Appendix. The LS limit for the polarisabilities of a ²P term and its first spin–orbit correction

A.1 Premises

Consider one electron outside a rigid, closed, spherical core, with a nucleus that is given no spin. Atomic units (a.u.) are used, so that lengths are in bohr and polarisabilities in units of 4πε₀ bohr³. In a static uniform field F along z the Hamiltonian is

H = H₀ + ξ(r) ℓ·s + Fz,   (A1)

where H₀ is a spin-free central Hamiltonian and ξ(r) is the spin–orbit strength. The field conserves the projection M of the total angular momentum J. To second order in F a state shifts by −½α(J,M)F², with

α(J,M) = 2 Σₖ |⟨k|z|J M⟩|² / [Eₖ − E(J)].   (A2)

The states and energies in (A2) are those of H₀ + ξ ℓ·s. We take the field to be so weak that the dipole couplings are small compared with the gaps to levels of opposite parity, and that the shifts are small compared with the fine-structure interval.

The field-free Hamiltonian is rotationally invariant. The sum (A2) is therefore the expectation value of the zz component of a symmetric Cartesian tensor, which has parts of rank 0 and rank 2. The Wigner–Eckart theorem gives

α(J,M) = α₀ + α₂ [3M² − J(J+1)] / [J(2J−1)].   (A3)

For J = 0 and J = 1/2 a rank-2 operator has no matrix elements within the level, so the second term is absent and α₂ = 0. For J = 3/2 the polarisability is α₀ + α₂ at |M| = 3/2 and α₀ − α₂ at |M| = 1/2.

For a ²P term in the LS limit one has in addition

α(P1/2) = α₀(P3/2) = (a₀ + 2a₁)/3,   α₂(P3/2) = (a₁ − a₀)/3,   (A4)

where a₀ and a₁ are the polarisabilities of the spin-free p state with orbital projection 0 and ±1. The assumption examined here is this limit: the spin–orbit term is allowed to select the coupled states |J M⟩, but it is set to zero in the energies and in the radial functions. Equation (A3) was obtained without it.

A.2 Where the assumption enters

In a coupled state ℓ·s has the value ℓ/2 for J = ℓ + 1/2 and −(ℓ+1)/2 for J = ℓ − 1/2. Call this value x for the p level and y for a d level:

x = −1 for p1/2,   x = 1/2 for p3/2,
y = −3/2 for d3/2,   y = 1 for d5/2.

It is zero for s levels. If h₀, h₁ and h₂ are the spin-free radial Hamiltonians for ℓ = 0, 1 and 2, the radial problems with spin–orbit coupling are those of h₀, h₁ + xξ and h₂ + yξ. Let |p(x)⟩ be the real, normalised radial function of the p level and ε(x) its energy. The operator z connects a p state to s and d states, so the radial content of (A2) lies in two functions,

S(x) = ⟨p(x)| r [h₀ − ε(x)]⁻¹ r |p(x)⟩,
D(x,y) = ⟨p(x)| r [h₂ + yξ − ε(x)]⁻¹ r |p(x)⟩.   (A5)

The angular content follows from the orbital matrix element

⟨ℓ+1, m|cos θ|ℓ, m⟩ = √{[(ℓ+1)² − m²] / [(2ℓ+1)(2ℓ+3)]}   (A6)

and from the coupled states

|ℓ + 1/2, M⟩ = c₊|M − 1/2, ↑⟩ + c₋|M + 1/2, ↓⟩,
|ℓ − 1/2, M⟩ = −c₋|M − 1/2, ↑⟩ + c₊|M + 1/2, ↓⟩,

with c± = √[(ℓ + 1/2 ± M)/(2ℓ+1)]. The kets on the right carry the orbital projection m and the spin. Since cos θ conserves both, each amplitude has at most two terms. Between p3/2 and d3/2 at M = 1/2, for example, it is −4/15 + 1/5 = −1/15. The squared amplitudes are:

Initial state | to s1/2 | to d3/2 | to d5/2
p1/2, M = ±1/2 | 1/9 | 2/9 | 0
p3/2, M = ±1/2 | 2/9 | 1/225 | 6/25
p3/2, M = ±3/2 | 0 | 1/25 | 4/25

By (A2), each polarisability is twice the sum of these weights multiplied by the corresponding radial functions (A5). For J = 3/2, half the sum of the two polarisabilities is α₀, and half their difference (|M| = 3/2 minus |M| = 1/2) is α₂. Hence

α(P1/2) = (2/9) S(−1) + (4/9) D(−1, −3/2),
α₀(P3/2) = (2/9) S(1/2) + (2/45) D(1/2, −3/2) + (2/5) D(1/2, 1),
α₂(P3/2) = −(2/9) S(1/2) + (8/225) D(1/2, −3/2) − (2/25) D(1/2, 1).   (A7)

No expansion in ξ has been made so far. The LS limit enters at the next step, where the five radial quantities in (A7) are replaced by their two values at x = y = 0:

S₀ = Σ(s) Rₙ²/Δₙ,   D₀ = Σ(d) Rₙ²/Δₙ.   (A8)

Here |p⟩ = |p(0)⟩, Rₙ = ⟨n|r|p⟩ and Δₙ = Eₙ − ε(0). The sums run over the spin-free s or d radial states, including any continuum. Equations (A7) then collapse to

α(P1/2) = α₀(P3/2) = (2/9) S₀ + (4/9) D₀,
α₂(P3/2) = −(2/9) S₀ − (2/45) D₀.   (A9)

For the spin-free p state, (A6) gives directly

a₀ = (2/3) S₀ + (8/15) D₀,   a₁ = (2/5) D₀.   (A10)

Inserting (A10) in (A4) reproduces (A9). The LS relations thus follow when the dependence of S and D on x and y is neglected.

A.3 The first correction

We now keep the terms linear in ξ. The premise is that the spin–orbit matrix elements are small compared with the gaps Δₙ and with the gaps to the other p shells. Then

S(x) = S₀ + Ax,   D(x,y) = D₀ + Bx + Cy,   (A11)

up to terms of second order in ξ. First-order perturbation theory for h₁ + xξ gives the changes in the energy and in the radial function:

dε/dx = ζ = ⟨p|ξ|p⟩,
d|p⟩/dx = Σₖ |k⟩ ⟨k|ξ|p⟩ / [ε(0) − Eₖ],

where k runs over the other p radial states. The radial integral Rₙ therefore changes at the rate

Qₙ = Σₖ ⟨n|r|k⟩ ⟨k|ξ|p⟩ / [ε(0) − Eₖ].   (A12)

An inverse operator varies according to d(K⁻¹) = −K⁻¹(dK)K⁻¹. In (A5), dK = −ζ dx when x changes and dK = ξ dy when y changes. Differentiating the two radial functions and the inverse operator gives

A = Σ(s) [ζ Rₙ²/Δₙ² + 2RₙQₙ/Δₙ],
B = Σ(d) [ζ Rₙ²/Δₙ² + 2RₙQₙ/Δₙ],
C = −Σ(d) Σ(d) Rₙ ⟨n|ξ|n′⟩ Rₙ′ / (Δₙ Δₙ′),   (A13)

where the double sum runs over d states n and n′. The first terms of A and B come from the displacement of the p level, and the second terms from the change of its radial function. Both are of first order in ξ. The coefficient C describes the spin–orbit coupling of the intermediate d states.

Now insert (A11) in (A7). In α₀ the coefficient of C is (2/45)(−3/2) + 2/5 = 1/3, and in α₂ it is (8/225)(−3/2) − 2/25 = −2/15. The coefficients of A and B are those of S₀ and D₀ in (A9), multiplied by x. The corrections to (A4) are

δα₀(P3/2) = (A + 2B + 3C)/9,
δα(P1/2) = −2(A + 2B + 3C)/9,
δα₂(P3/2) = −A/9 − (B + 6C)/45.   (A14)

Three consequences follow at this order. First, the scalar polarisabilities of the two levels separate:

α₀(P3/2) − α(P1/2) = (A + 2B + 3C)/3.   (A15)

Second, their mean over the six states of the term keeps its LS value:

[α(P1/2) + 2α₀(P3/2)]/3 = (a₀ + 2a₁)/3.   (A16)

Third, the combination of A, B and C in δα₂ is not proportional to A + 2B + 3C, so the scalar difference (A15) does not determine the correction to the tensor part.

A.4 A model of the caesium 6p level

The model has five radial shells, labelled as in caesium: 6s, 7s, 5d, 6p and 7p. All its energies and matrix elements are assumed round values, and the results below are those of the model, not data for the real atom. Energies are measured from the spin-free 6p level, and Tₙ = ⟨n|r|7p⟩.

Shell n | Δₙ (eV) | Rₙ (bohr) | Tₙ (bohr)
6s | −1.4 | 5.5 | −0.5
7s | 0.9 | 5.5 | 12
5d | 0.35 | 6.0 | 1.5

The 7p shell lies at an assumed G = 1.3 eV. The assumed diagonal elements of ξ are ζ = 45 meV for 6p, ζ₇ = 15 meV for 7p and ζ₅ = 5 meV for 5d. The assumed off-diagonal element is κ = ⟨7p|ξ|6p⟩ = −25 meV. Reversing the sign of the 7p function reverses κ and all Tₙ together, and leaves the polarisabilities unchanged.

Equations (A8) and (A10) give S₀ = 326.6, D₀ = 2798.9, a₀ = 1710.5 and a₁ = 1119.6, all in a.u. The sum (A12) has one term, Qₙ = −(κ/G)Tₙ, with −κ/G = 0.0192. The largest ratio of ζ to a gap is ζ/Δ(5d) = 0.129. From (A13),

A = 143.4,   B = 386.8,   C = -40.0   (a.u.).

The model can also be solved to all orders in ξ, which measures the remainder left by (A14). The p problem is a 2 × 2 matrix. Its lower eigenvector is cos φ |6p⟩ + sin φ |7p⟩, where |φ| < π/4 and

tan 2φ = −2xκ / [G + x(ζ₇ − ζ)],   ε(x) = xζ + xκ tan φ.   (A17)

The radial integrals become Rₙ cos φ + Tₙ sin φ, and the d levels lie at Δ(5d) + yζ₅. These values, inserted in (A5) and (A7), give the last column of the following table, whose entries are in a.u.

Quantity | LS limit | Correction (A14) | Corrected | All orders
α(P1/2) | 1316.5 | -177.1 | 1139.4 | 1153.7
α₀(P3/2) | 1316.5 | 88.6 | 1405.1 | 1409.3
α₂(P3/2) | -197.0 | -19.2 | -216.2 | -216.4

The first correction raises α₀(P3/2) by 6.7%, lowers α(P1/2) by 13% and increases the magnitude of α₂ by 9.7%. In each row the remainder is less than a tenth of the first correction. The mean in (A16), evaluated to all orders, differs from its LS value by 0.6%.

A.5 Origin of the correction

The three kinds of term in (A13) contribute as follows, in a.u.

Source | δα₀(P3/2) | δα₂(P3/2)
Displacement of the 6p level | 87.1 | -15.2
Splitting of the 5d level | -13.3 | 5.3
Change of the 6p radial function | 14.7 | -9.4

The displacement of the 6p level dominates the scalar correction. The change of the radial function supplies 17% of the scalar correction and 49% of the tensor correction. Putting fine-structure energies into the denominators while keeping spin-free radial integrals would therefore miss about half of δα₂ in this model.

As ζ alone is varied, with ζ₇ = 15 meV, ζ₅ = 5 meV and κ = −25 meV held fixed, the two scalar polarisabilities move apart from their common LS value of 1316.5 a.u., as the figure shows. They almost meet at ζ = 0, where the remaining contributions, from the 5d splitting and the change of the radial function, nearly cancel. The straight lines given by (A14) stay close to the all-orders curves up to the model value ζ = 45 meV and fall increasingly below them beyond it, most visibly for α(P1/2).

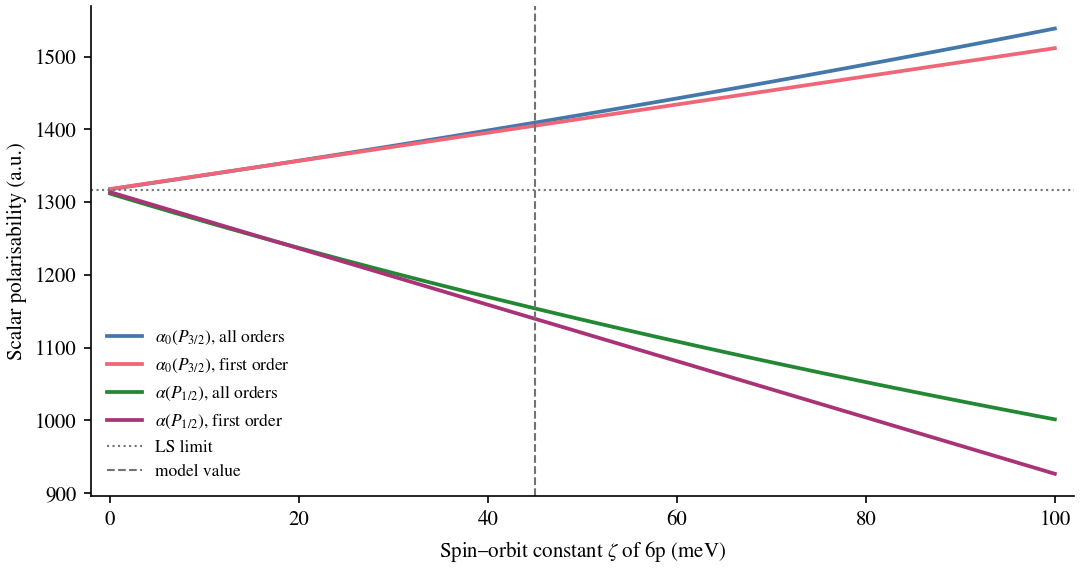

The d and s channels enter the two corrections differently. For one d shell at a gap Δ, with fixed radial functions, (A13) reduces to B = ζD₀/Δ and C = −ζ₅D₀/Δ. Dividing the d parts of (A14) by those of (A9) gives the relative changes

(2ζ − 3ζ₅)/(4Δ) for the d part of α₀,
(ζ − 6ζ₅)/(2Δ) for the d part of α₂.   (A18)

They are 5.4% and 2.1% here. The second vanishes at ζ = 6ζ₅. In this channel the d coupling offsets a fraction 6ζ₅/ζ of the tensor correction due to the displacement of the p level, or 67% in the model.

In the s channel, 6s lies below the p level and 7s above it. Their terms in S₀ have opposite signs, whereas their terms ζRₙ²/Δₙ² in A are both positive. With the radial terms included, A/S₀ = 0.44, compared with B/D₀ = 0.14. The s states consequently supply 37% of α₂ in the LS limit but 83% of its first correction.

A.6 The 6p3/2 Stark shift

By (A3) the |M| = 3/2 states shift by −½(α₀ + α₂)F² and the |M| = 1/2 states by −½(α₀ − α₂)F². The first pair lies above the second by −α₂F². At F = 10 kV/cm the model gives the following energies, divided by Planck's constant and expressed in MHz.

Quantity | LS limit | Corrected | All orders
Shift, M = ±3/2 | -13.93 | -14.79 | -14.84
Shift, M = ±1/2 | -18.83 | -20.17 | -20.23
Splitting | 4.90 | 5.38 | 5.38

The fine-structure interval of the model is ε(1/2) − ε(−1) = 67.8 meV. The larger shift is a fraction 1.2 × 10⁻⁶ of this interval, as the weak-field premise requires. Diagonalising (A1) at this field in the uncoupled basis, with eight states for M = 1/2 and four for M = 3/2, reproduces both shifts in the last column with a relative difference below 1 × 10⁻⁵.

The LS shifts and their corrections are both proportional to F², so the relative error of the LS limit does not decrease as the field is reduced. For the model 6p3/2 level, the first spin–orbit correction increases the magnitude of the mean Stark shift by 6.7% and the tensor splitting by 9.7%. At the chosen field the latter is an increase of 0.48 MHz.